# Choosing an impurity depth for a clean dipole field

A current passing an impurity in a metal builds up a dipole potential, which falls as $1/r^2$. Its strength reveals the transport cross-section $\sigma_{tr}$, and with it the resistivity that such impurities cause in an alloy. Closer in, the ripple-averaged electron density behind the dipole carries a correction factor $1+b/r$ (for $r$ well below the mean free path).

Suppose the dipole is to be measured on a lone impurity in an otherwise clean metal, with a correction of at most 10% at $r=100$ bohr. A separate alloy, with one such impurity per 100 electrons, must keep its residual resistivity $\rho$ below 2 µΩ cm. The impurity is modelled as a square well of radius 3 bohr in a free-electron gas, and its depth $w$ is ours to choose.

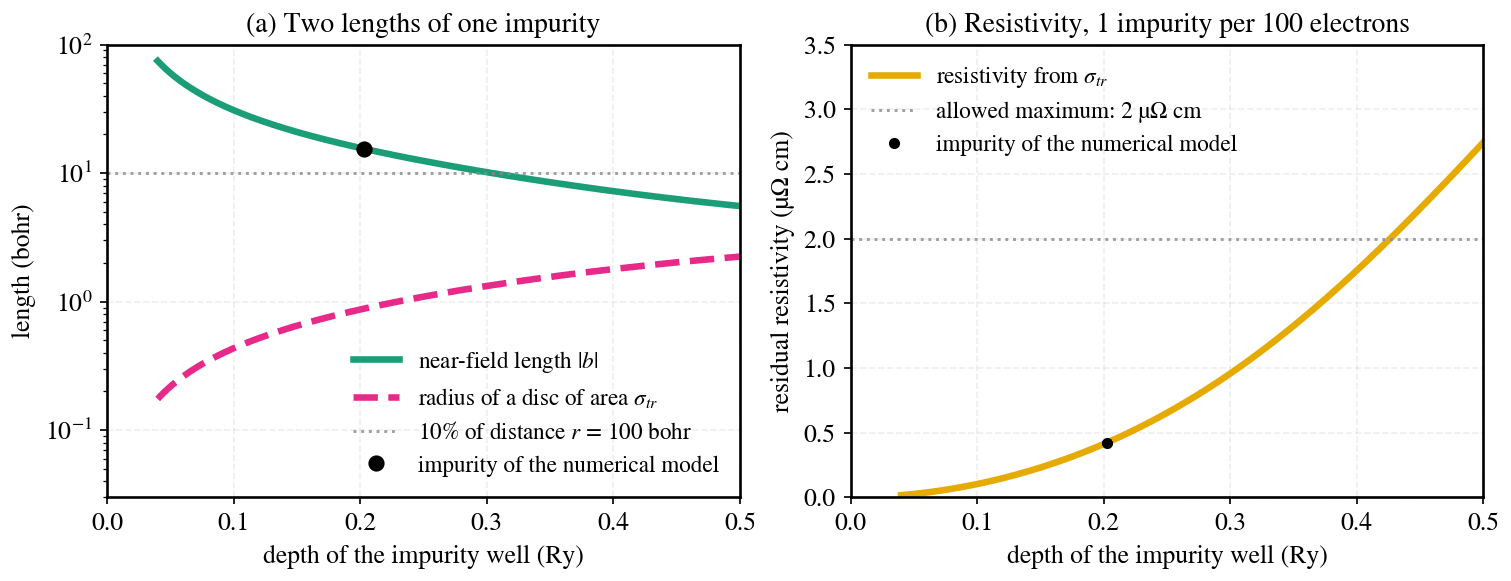

**Claim.** For weak wells, $\rho\,b^2$ does not depend on $w$.

**Proof.** Let $\Delta_l=\delta_{l+1}-\delta_l$ be the differences of neighbouring phase shifts and $k$ the Fermi wave number. Partial waves give

$$\sigma_{tr}=\frac{4\pi}{k^2}\sum_l(l+1)\sin^2\Delta_l,\qquad b=\frac{2\pi}{\sigma_{tr}k^3}\sum_l(l+1)^2\sin 2\Delta_l .$$

In a weak well $\Delta_l\approx c_l w$, with constant $c_l$. Hence $\sigma_{tr}\propto w^2$ and $b\propto w/w^2=1/w$. At fixed impurity concentration $\rho\propto\sigma_{tr}$, so $w$ cancels from $\rho\,b^2$. ∎

**Test.** The black point has $|b|=15.5$ bohr and $\rho=0.42$ µΩ cm. Reaching $|b|=10$ bohr should therefore cost

$$\rho\approx0.42\times(15.5/10)^2\approx1.0\ \text{µΩ cm}.$$

Find where the teal curve meets the dotted line in (a), then read the yellow curve in (b) at that depth. The weak-well rule still holds there.

**Choice.** That crossing is the lower limit on $w$; the yellow curve's crossing in (b) is the upper one. A depth of 0.36 Ry lies near the middle of the window, with margin on both sides. The black point, the depth at which the well gathers one electron's worth of screening charge, lies outside: its scattering is too weak.

If the resistivity limit were 0.5 µΩ cm, no depth in the figure would serve at this concentration. Diluting the alloy would help, since it lowers $\rho$ and leaves the lone impurity's $b$ unchanged.